# Strong ellipticity and Born stability at negative $C_{12}$: solution key

## Conventions and models

The reference state is homogeneous and stress-free, displacements are small, and repeated indices are summed. For a cubic crystal referred to its cube axes, the strain energy density $w$ is given by

$$2w=C_{11}\sum_i e_{ii}^2+2C_{12}\sum_{i<j}e_{ii}e_{jj}+4C_{44}\sum_{i<j}e_{ij}^2 ,$$

where $e_{ij}$ is the symmetric strain tensor. For a unit vector $n$ the acoustic tensor is $Q_{ik}(n)=C_{ijkl}n_jn_l$.

- **Strong ellipticity:** $a\cdot Q(n)\,a>0$ for every unit vector $n$ and every real $a\neq0$.
- **Born stability:** $w>0$ for every nonzero symmetric strain.

The bulk modulus is $B=(C_{11}+2C_{12})/3$. In the isotropic case $C_{12}=\lambda$, $C_{44}=\mu$ and $C_{11}=\lambda+2\mu$. Poisson's ratio is $\nu=\lambda/[2(\lambda+\mu)]$, defined for $\lambda\neq-\mu$.

Two model crystals represent the setting of SmS and Y-doped SmS. Their cubic symmetry, the isotropy of the first and all their constants are assumed, so the results belong to the models and not to the materials.

- **Model D (doped):** elastically isotropic, with assumed $C_{44}=\mu=$ 30 GPa and assumed $C_{12}=\lambda=$ −45 GPa. Hence $C_{11}=$ 15 GPa.
- **Model S (undoped):** cubic, with assumed $C_{11}=$ 100 GPa, $C_{44}=$ 30 GPa and $C_{12}=$ −70 GPa.

## Questions

1. For an isotropic solid with $\mu>0$, find all values of $\nu$ that give strong ellipticity, and the greatest lower bound of $B$ at fixed $\mu$. (6 marks)
2. Decide whether model D is strongly elliptic and whether it is Born stable. State what this means for a crystal with a clamped surface and for one with a free surface. (5 marks)
3. Derive the necessary and sufficient conditions for strong ellipticity of a cubic crystal, compare them with Born stability, and apply both to model S. (9 marks)

## Wrong attempt at questions 1 and 2

**This attempt is wrong, and so is its answer.**

The isotropic acoustic tensor is

$$Q=\mu I+(\lambda+\mu)\,n n^{T}.$$

Its eigenvalues are $\mu$ (twice, for $a\perp n$) and $\lambda+2\mu$ (for $a\parallel n$). With $\mu>0$, strong ellipticity therefore requires $\lambda+2\mu>0$.

Solving the definition of $\nu$ for $\lambda$ gives $\lambda=2\mu\nu/(1-2\nu)$, so

$$\lambda+2\mu=\frac{2\mu(1-\nu)}{1-2\nu}>0 .$$

The quotient is positive, hence $1-\nu>0$ and $1-2\nu>0$. Both hold when $\nu<\tfrac12$.

From $\lambda+\mu=\mu/(1-2\nu)$ it follows that $\lambda>-\mu$. Since $B=\lambda+\tfrac23\mu$,

$$B>-\frac{\mu}{3}.$$

Model D has $\nu=$ 1.50, which exceeds $\tfrac12$. The attempt concludes that model D is not strongly elliptic, and that at its value of $\mu$ the bulk modulus must stay above −10 GPa.

## The symptom

The eigenvalues of $Q$ are continuous functions of $\lambda$, and in the isotropic case they do not depend on $n$. If positive definiteness is lost at some finite $\lambda$, the smallest eigenvalue must vanish there.

The attempt places the loss at $\lambda=-\mu$. At that value $Q=\mu I$, and all three eigenvalues equal $\mu=$ 30 GPa. None of them vanishes, so $Q$ remains positive definite on both sides of the supposed boundary.

Model D shows the same contradiction. Its eigenvalues, taken directly from $\lambda$ and $\mu$, are 30 GPa (twice) and 15 GPa. All are positive, although the attempt declares the model not strongly elliptic.

## The faulty line

> The quotient is positive, hence $1-\nu>0$ and $1-2\nu>0$.

A quotient is positive when numerator and denominator have the same sign, and both may be negative. Here that second case is $\nu>1$ together with $\nu>\tfrac12$, that is, $\nu>1$. The line discards this branch.

The same shortcut does no harm in the Born condition. There

$$B=\frac{2\mu(1+\nu)}{3(1-2\nu)}>0,$$

and two negative factors would require $\nu<-1$ and $\nu>\tfrac12$ at once, which is impossible. The interval $-1<\nu<\tfrac12$ is therefore complete for Born stability, while $\nu<\tfrac12$ is incomplete for strong ellipticity.

## Mended derivation

### Question 1: isotropic solid

The eigenvalues $\mu,\mu,\lambda+2\mu$ give the criterion

$$\mu>0,\qquad \lambda+2\mu>0. \qquad\text{(2 marks)}$$

For $\mu>0$ and $\lambda\neq-\mu$, the sign of $(1-\nu)/(1-2\nu)$ leaves two branches:

$$\nu<\tfrac12\quad\text{or}\quad \nu>1. \qquad\text{(2 marks)}$$

The value $\lambda=-\mu$ is also strongly elliptic, since $Q=\mu I$ there, but it has no Poisson's ratio. It joins the two branches: $\nu\to-\infty$ as $\lambda$ falls to $-\mu$ from above, and $\nu\to+\infty$ as $\lambda$ rises to $-\mu$ from below.

Because $B=\lambda+\tfrac23\mu$, the condition $\lambda>-2\mu$ becomes

$$B>-\frac{4\mu}{3}. \qquad\text{(2 marks)}$$

Every value of $B$ above this bound occurs, since $\lambda$ may take any value above $-2\mu$. The bound is thus the greatest lower bound, and it is not attained.

For $\mu>0$ the full classification is:

| $\lambda$ | $\nu$ | $B$ | Strongly elliptic | Born stable |
|---|---|---|---|---|
| $\lambda>-\frac23\mu$ | $-1<\nu<\frac12$ | $B>0$ | yes | yes |
| $-\mu<\lambda\le-\frac23\mu$ | $\nu\le-1$ | $-\frac13\mu<B\le0$ | yes | no |
| $\lambda=-\mu$ | undefined | $B=-\frac13\mu$ | yes | no |
| $-2\mu<\lambda<-\mu$ | $\nu>1$ | $-\frac43\mu<B<-\frac13\mu$ | yes | no |
| $\lambda\le-2\mu$ | $\frac12<\nu\le1$ | $B\le-\frac43\mu$ | no | no |

The fourth row is the branch that the attempt lost.

The classification by the signs of the eigenvalues and of $B$ is plotted against $\lambda$ at fixed $\mu=$ 30 GPa. Between the zero of $\lambda+2\mu$ at −60 GPa and that of $B$ at −20 GPa, all eigenvalues of $Q$ are positive while $B$ is negative, so the solid is strongly elliptic but not Born stable. At the marked value $\lambda=-\mu$, where the attempt puts its limit, no curve crosses zero.

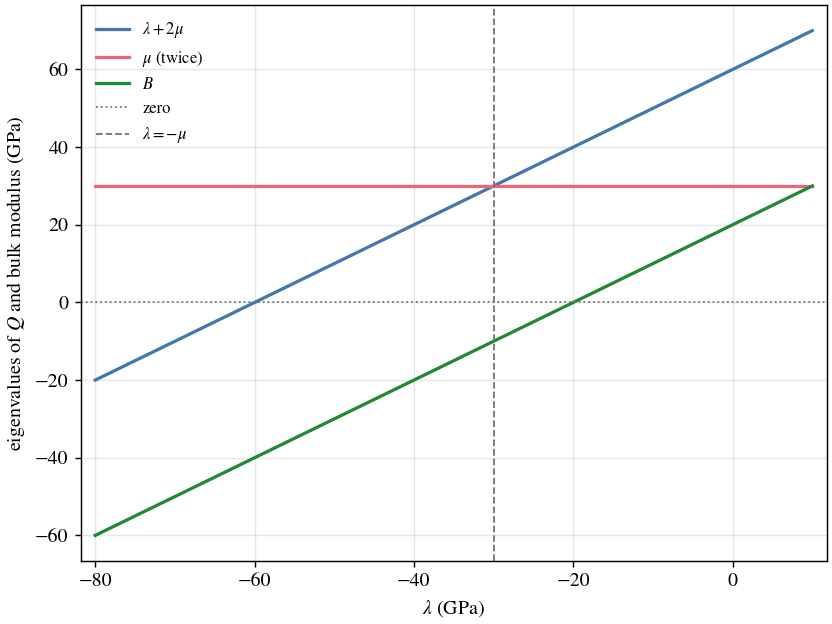

### Question 2: model D

Model D has $\nu=$ 1.50, which lies in the branch $\nu>1$, and $\lambda+2\mu=$ 15 GPa is positive. The model is strongly elliptic. (2 marks)

Its bulk modulus is $B=$ −25 GPa. This is negative, so the model is not Born stable. (1 mark)

**Clamped surface.** Let the displacement $u$ be smooth and vanish on the whole surface. Extend it by zero to all space and let $\hat u(k)$ be its Fourier transform, with $k=|k|\,n$. Parseval's theorem gives the total energy

$$U=\frac12\int\frac{d^3k}{(2\pi)^3}\,|k|^2\;\hat u^{\dagger}Q(n)\,\hat u .$$

Strong ellipticity makes the integrand positive wherever $k\neq0$ and $\hat u\neq0$. Hence $U>0$ for every nonzero $u$ of this kind, and clamped model D is stable against all of them. (1 mark)

**Free surface.** A uniform dilation $e_{ij}=\varepsilon\delta_{ij}$ is now admissible. It has $w=\tfrac92B\varepsilon^2$, which is negative for $B<0$. Free model D is unstable. (1 mark)

### Question 3: cubic crystal

The conditions to be proved are

$$C_{11}>0,\qquad C_{44}>0,\qquad -\tfrac12C_{11}-2C_{44}<C_{12}<C_{11}.$$

**Necessity (3 marks).** Inserting $e_{ij}=\tfrac12(a_in_j+a_jn_i)$ into $2w$ gives $a\cdot Qa$. With $d_i=a_in_i$,

$$a\cdot Qa=C_{11}\sum_i d_i^2+2C_{12}\sum_{i<j}d_id_j+C_{44}\sum_{i<j}(a_in_j+a_jn_i)^2 .$$

Three directions, with unit vectors $a$, suffice:

- $n\parallel[100]$ has the eigenvalues $C_{11}$, $C_{44}$, $C_{44}$.
- $n\parallel[110]$ with $a\parallel[1\bar10]$ has the eigenvalue $\tfrac12(C_{11}-C_{12})$.
- $n\parallel[111]$ with $a\parallel n$ has the eigenvalue $\tfrac13(C_{11}+2C_{12}+4C_{44})$.

Requiring each to be positive gives the stated conditions.

**Sufficiency (4 marks).** Assume the conditions hold. If all $d_i$ vanish, the form reduces to $C_{44}|a|^2|n|^2>0$.

Otherwise, use $(|a_in_j|-|a_jn_i|)^2\ge0$, which gives

$$(a_in_j+a_jn_i)^2\ge 2|d_id_j|+2d_id_j .$$

The right side is $4d_id_j$ for a pair of like sign and zero for a pair of opposite sign. Therefore $a\cdot Qa\ge f(d)$ with

$$f(d)=C_{11}\sum_i d_i^2+2C_{12}\sum_{i<j}d_id_j+4C_{44}\sum_{\substack{i<j\\ d_id_j>0}}d_id_j .$$

This function is unchanged by permutations of the $d_i$ and by $d\to-d$, so two sign patterns remain. Write $p=C_{12}+2C_{44}$. The lower condition on $C_{12}$ then reads $C_{11}+2p>0$.

*All $d_i\ge0$.* Here

$$f=(C_{11}-p)\sum_i d_i^2+p\Big(\sum_i d_i\Big)^2 .$$

If $p\ge0$, the original form of $f$ shows $f\ge C_{11}\sum d_i^2>0$. If $p<0$, the inequality $(\sum d_i)^2\le3\sum d_i^2$ gives $f\ge(C_{11}+2p)\sum d_i^2>0$.

*$d_1,d_2\ge0$ and $d_3=-g<0$.* Here

$$f=C_{11}(d_1^2+d_2^2+g^2)+2p\,d_1d_2-2C_{12}(d_1+d_2)g .$$

For $C_{12}>0$ this equals

$$(C_{11}-C_{12})(d_1^2+d_2^2+g^2)+C_{12}(d_1+d_2-g)^2+4C_{44}d_1d_2>0 .$$

For $C_{12}\le0$ the last term of $f$ is not negative, and

$$C_{11}(d_1^2+d_2^2)+2p\,d_1d_2=C_{11}(d_1-d_2)^2+2(C_{11}+p)d_1d_2\ge0,$$

because $C_{11}+p=\tfrac12[C_{11}+(C_{11}+2p)]>0$. The term $C_{11}g^2$ then makes $f$ positive. This completes the proof.

**Comparison with Born stability (1 mark).** The form $2w$ separates into a dilation, two volume-conserving normal strains and three shears. Born stability is therefore equivalent to

$$C_{11}+2C_{12}>0,\qquad C_{11}-C_{12}>0,\qquad C_{44}>0 .$$

Adding the first inequality to twice the second gives $C_{11}>0$. The first also gives $C_{12}>-\tfrac12C_{11}>-\tfrac12C_{11}-2C_{44}$. Born stability thus implies strong ellipticity.

The lower condition for strong ellipticity is equivalent to

$$B>-\frac{4C_{44}}{3}.$$

For any fixed $C_{11}>0$ and $C_{44}>0$, letting $C_{12}$ fall towards its lower limit brings $B$ arbitrarily close to this bound. Setting $C_{44}=\mu$ recovers the isotropic bound of question 1.

**Model S (1 mark).** The permitted interval for $C_{12}$ runs from −110 GPa to 100 GPa. The assumed value −70 GPa lies inside it, so model S is strongly elliptic. Its bulk modulus, −13.3 GPa, is negative, so it is not Born stable. The model also proves that the converse implication, from strong ellipticity to Born stability, is false.

## Size of the error

For the value of $\mu$ in model D, the limits compare as follows:

| Criterion | Lower limit of $C_{12}$ (GPa) | Lower limit of $B$ (GPa) |
|---|---|---|
| Born stability | −20 | 0 |
| Wrong attempt | −30 | −10 |
| Strong ellipticity | −60 | −40 |

The attempt sets both of its limits too high by $\mu=$ 30 GPa. The strongly elliptic states that lack Born stability fill the window $-\tfrac43\mu<B\le0$. The attempt keeps the part $-\tfrac13\mu<B\le0$, one quarter of the width, and loses three quarters.

Model D, with $B=$ −25 GPa, lies in the lost part. The error therefore reverses its verdict: the correct answer is that model D is strongly elliptic and stable when clamped, but not Born stable.